## Restricted likelihood for balanced wafer data

### Premises and notation

Thickness is read at $n\ge 2$ sites on each of $a\ge 2$ wafers. Reading $j$ on wafer $i$ follows the random-effects model

$$y_{ij}=\mu+A_i+e_{ij},\qquad A_i\sim N(0,\sigma_A^2),\quad e_{ij}\sim N(0,\sigma_E^2),$$

with all $A_i$ and $e_{ij}$ independent, $\mu$ an unknown constant, $\sigma_A^2\ge 0$ and $\sigma_E^2>0$. Write $N=an$, $\bar y_{i\cdot}$ for the mean of wafer $i$ and $\bar y_{\cdot\cdot}$ for the mean of all readings. The sums of squares, degrees of freedom and mean squares are

$$SSA=n\sum_{i}(\bar y_{i\cdot}-\bar y_{\cdot\cdot})^2,\qquad \nu_A=a-1,\qquad MSA=\frac{SSA}{\nu_A},$$

$$SSE=\sum_{i,j}(y_{ij}-\bar y_{i\cdot})^2,\qquad \nu_E=a(n-1),\qquad MSE=\frac{SSE}{\nu_E}.$$

Thus $\nu_A+\nu_E=N-1$. The data are taken to have $SSE>0$, which the model gives with probability one.

REML maximizes the likelihood of $K^{\mathsf T}y$, where $y$ stacks the readings wafer by wafer and $K$ is an $N\times(N-1)$ matrix of full column rank with $K^{\mathsf T}\mathbf 1=0$. The last condition removes $\mu$. Any other admissible matrix has the form $KM$ with $M$ invertible, because its columns span the same space. The change from $K$ to $KM$ multiplies the density by $|\det M|^{-1}$, which contains no variance component. The maximizer therefore does not depend on the choice of $K$.

**Result.** Under these premises the REML estimates are as follows.

- If $MSA\ge MSE$, then $\hat\sigma_E^2=MSE$ and $\hat\sigma_A^2=(MSA-MSE)/n$.
- If $MSA<MSE$, then $\hat\sigma_A^2=0$ and $\hat\sigma_E^2=(SSA+SSE)/(an-1)$.

### Step 1: Diagonalize the covariance

Let $I_m$ be the identity and $J_m$ the all-ones matrix of order $m$. Two readings share the wafer effect when they come from the same wafer, so

$$V=\operatorname{Cov}(y)=\sigma_E^2 I_N+\sigma_A^2\,(I_a\otimes J_n).$$

Define $B=(I_a\otimes J_n)/n$, which replaces each reading by its wafer mean, and $P_0=J_N/N$, which replaces each reading by the grand mean. Both are symmetric. Averaging twice equals averaging once, so $B^2=B$ and $P_0^2=P_0$. Replacing each reading by its wafer mean leaves the mean of all entries unchanged, and $B$ leaves a constant vector unchanged, so $BP_0=P_0B=P_0$. It follows that

$$P_0,\qquad P_A=B-P_0,\qquad P_E=I_N-B$$

are symmetric idempotent matrices whose pairwise products vanish and whose sum is $I_N$. The rank of such a matrix equals its trace, and the traces are $1$, $a-1=\nu_A$ and $N-a=\nu_E$.

Since $I_a\otimes J_n=nB=n(P_0+P_A)$,

$$V=\lambda\,(P_0+P_A)+x\,P_E,\qquad x=\sigma_E^2,\qquad \lambda=\sigma_E^2+n\sigma_A^2 .$$

### Step 2: Write the restricted likelihood

Let the columns of $K_A$ and $K_E$ be orthonormal bases of the ranges of $P_A$ and $P_E$, and take $K=[K_A\;K_E]$. It has $\nu_A+\nu_E=N-1$ orthonormal columns. They are orthogonal to $\mathbf 1$, which spans the range of $P_0$, so $K$ is admissible. The form of $V$ gives

$$K^{\mathsf T}VK=\begin{pmatrix}\lambda I_{\nu_A}&0\\0&xI_{\nu_E}\end{pmatrix},\qquad \det(K^{\mathsf T}VK)=\lambda^{\nu_A}x^{\nu_E}.$$

Because $K_AK_A^{\mathsf T}=P_A$ and $P_Ay$ has entries $\bar y_{i\cdot}-\bar y_{\cdot\cdot}$, each repeated $n$ times,

$$\|K_A^{\mathsf T}y\|^2=y^{\mathsf T}P_Ay=\|P_Ay\|^2=SSA .$$

Likewise $P_Ey$ has entries $y_{ij}-\bar y_{i\cdot}$, so $\|K_E^{\mathsf T}y\|^2=SSE$. The vector $K^{\mathsf T}y$ is normal with mean zero, and its log density is

$$\ell_R=-\tfrac12\left[(N-1)\log 2\pi+D(x,\lambda)\right],$$

$$D(x,\lambda)=\nu_E\log x+\frac{SSE}{x}+\nu_A\log\lambda+\frac{SSA}{\lambda}.$$

Logarithms take the numerical values of the variances in one fixed unit. A change of unit adds a constant to $D$ and leaves its minimizer unchanged as a physical quantity.

The map from $(\sigma_E^2,\sigma_A^2)$ to $(x,\lambda)$ is one-to-one, with $\sigma_A^2=(\lambda-x)/n$. The constraint $\sigma_A^2\ge0$ becomes $\lambda\ge x$. REML is thus the minimization of $D$ over

$$0<x\le\lambda .$$

### Step 3: Study one term

For $\nu>0$ and $S\ge0$ let $h(u)=\nu\log u+S/u$ on $u>0$. Then

$$h'(u)=\frac{\nu}{u}-\frac{S}{u^2}=\frac{\nu}{u^2}\left(u-\frac S\nu\right).$$

Hence $h$ decreases strictly for $u<S/\nu$ and increases strictly for $u>S/\nu$. If $S>0$, its unique minimizer is $u=S/\nu$. If $S=0$, it increases strictly on the whole half-line.

Write $D(x,\lambda)=h_E(x)+h_A(\lambda)$, where $h_E$ has $(\nu,S)=(\nu_E,SSE)$ and $h_A$ has $(\nu,S)=(\nu_A,SSA)$. The turning points are $MSE$ and $MSA$.

### Step 4: The case $MSA\ge MSE$

Here $MSA\ge MSE>0$, so both terms have a minimizer. Their separate minimization gives $x=MSE$ and $\lambda=MSA$. This pair satisfies $x\le\lambda$, so it is also the unique minimizer under the constraint. Transforming back,

$$\hat\sigma_E^2=MSE,\qquad \hat\sigma_A^2=\frac{MSA-MSE}{n}.$$

These are the ANOVA estimates, obtained by equating $MSE$ to $\sigma_E^2$ and $MSA$ to $\sigma_E^2+n\sigma_A^2$.

### Step 5: The case $MSA<MSE$

The claim is that every point with $x<\lambda$ has a larger $D$ than some point with $x=\lambda$. Take such a point.

1. Suppose $x<MSE$. Raise $x$ to $\min(\lambda,MSE)$ while $\lambda$ stays fixed. The term $h_E$ decreases strictly, and so does $D$. If $\lambda\le MSE$, the new point has $x=\lambda$ and the claim holds. Otherwise the new point has $x=MSE<\lambda$, and item 2 applies to it.
2. Suppose $x\ge MSE$. Then $\lambda>x\ge MSE>MSA$. Lower $\lambda$ to $x$ while $x$ stays fixed. The whole move takes place above $MSA$, where $h_A$ increases strictly with its argument, so $D$ decreases strictly. The new point has $x=\lambda$.

This proves the claim, so the search reduces to the boundary $x=\lambda$, that is, $\sigma_A^2=0$. There

$$D(x,x)=(N-1)\log x+\frac{SSA+SSE}{x}.$$

This is a function of the type in Step 3 with $\nu=N-1$ and $S=SSA+SSE>0$. Its unique minimizer is

$$\hat x=\frac{SSA+SSE}{N-1}.$$

By the claim, $(\hat x,\hat x)$ is the unique minimizer over the full constrained set. Therefore

$$\hat\sigma_A^2=0,\qquad \hat\sigma_E^2=\frac{SSA+SSE}{an-1}.$$

Together with Step 4 this proves the result. $\square$

### Step 6: Consequences of the boundary solution

**Pooling.** The boundary value is a weighted mean of the two mean squares,

$$\hat x=\frac{\nu_A\,MSA+\nu_E\,MSE}{\nu_A+\nu_E}.$$

For $MSA<MSE$ this implies $MSA<\hat x<MSE$. Setting a negative ANOVA estimate of $\sigma_A^2$ to zero while keeping $\sigma_E^2=MSE$ thus does not give the REML solution.

**Cost of truncation without pooling.** Put $r=MSE/\hat x>1$. Since $(SSA+SSE)/\hat x=N-1$,

$$\Delta D=D(MSE,MSE)-D(\hat x,\hat x)=(N-1)\left(\log r+\frac1r-1\right).$$

The bracket vanishes at $r=1$ and has derivative $(r-1)/r^2>0$ for $r>1$, so $\Delta D>0$. The restricted log likelihood is lower by $\Delta D/2$ at the unpooled point.

**Slope at the boundary.** At fixed $\sigma_E^2$, $\partial\lambda/\partial\sigma_A^2=n$. The slope of $D$ at the solution is therefore

$$g=\left.\frac{\partial D}{\partial\sigma_A^2}\right|_{(\hat x,\hat x)}=n\,h_A'(\hat x)=\frac{n\nu_A(\hat x-MSA)}{\hat x^2}>0 .$$

A small positive wafer variance raises $D$ and lowers the likelihood.

### Illustration: six-wafer polysilicon thickness qualification

A model qualification has $a=6$ wafers and $n=4$ sites per wafer. The wafer effects and site errors are assumed to satisfy the premises above. The thickness readings are made up for the exercise and are given in nm.

| Wafer | Site 1 | Site 2 | Site 3 | Site 4 | Mean |
|---|---|---|---|---|---|
| 1 | 150.2 | 151.4 | 149.1 | 150.5 | 150.30 |
| 2 | 149.6 | 150.9 | 151.2 | 148.7 | 150.10 |
| 3 | 151.0 | 149.3 | 150.1 | 151.6 | 150.50 |
| 4 | 148.9 | 150.4 | 150.8 | 149.5 | 149.90 |
| 5 | 150.7 | 149.2 | 151.5 | 150.2 | 150.40 |
| 6 | 149.4 | 151.1 | 148.8 | 150.3 | 149.90 |

The grand mean is 150.18 nm. The sums and mean squares are:

| Source | Degrees of freedom | Sum of squares (nm²) | Mean square (nm²) |
|---|---|---|---|
| Between wafers | 5 | 1.313 | 0.2627 |
| Within wafers | 18 | 17.88 | 0.9933 |

Here $MSA<MSE$, and the ANOVA estimate $(MSA-MSE)/n$ equals −0.183 nm², which violates the constraint. Step 5 applies and gives $\hat\sigma_A^2=0$ and

$$\hat\sigma_E^2=\frac{SSA+SSE}{an-1},$$

with the value 0.8345 nm² on 23 degrees of freedom. The corresponding standard deviation is $\hat\sigma_E=$ 0.914 nm.

The slope at the boundary is $g=$ 16.4 nm⁻², positive as derived. Keeping $MSE$ in place of the pooled value would lower the restricted log likelihood by $\Delta D/2=$ 0.165. For these readings the REML fit assigns all variation about the common mean to the within-wafer component.

The REML and ANOVA estimates of both variance components coincide for $MSA\ge MSE$ and separate below it, where the ANOVA estimate of $\sigma_A^2$ turns negative while REML holds it at zero and lowers $\hat\sigma_E^2$ below $MSE$. The estimates are plotted in units of $MSE$ against $MSA/MSE$, with $a=$ 6 wafers and $n=$ 4 sites per wafer held fixed. The vertical line marks the present readings, at $MSA/MSE=$ 0.264.

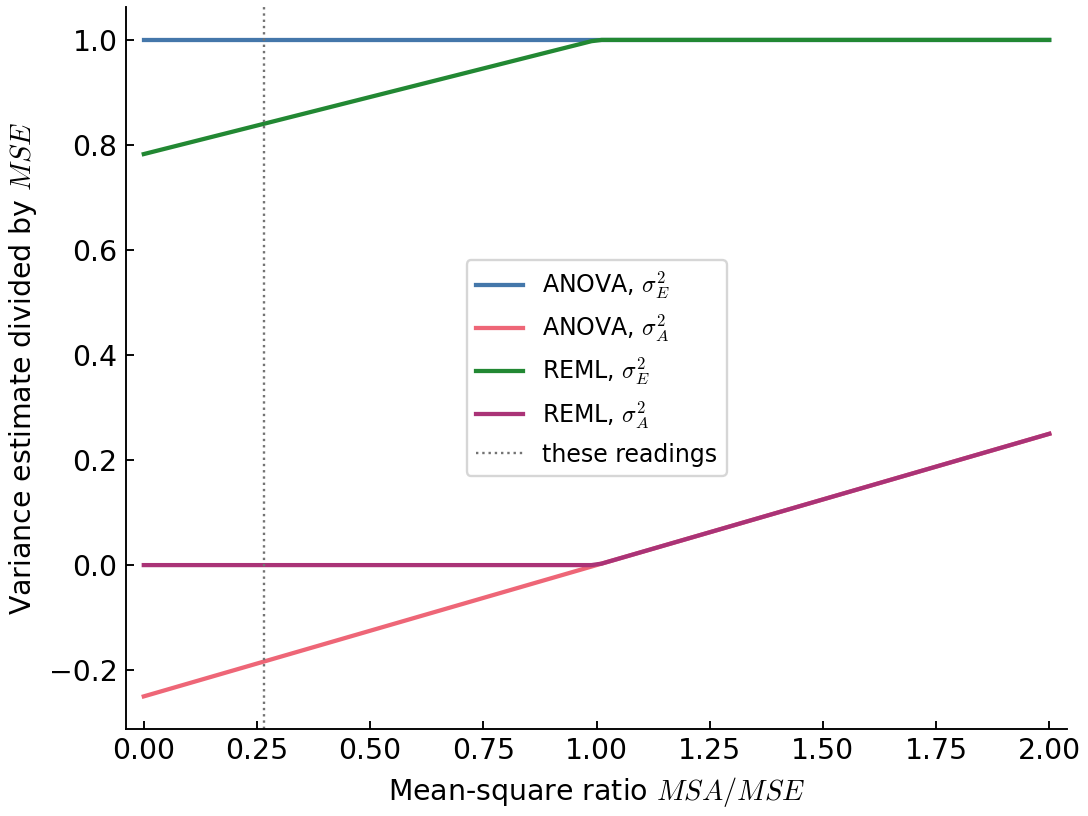

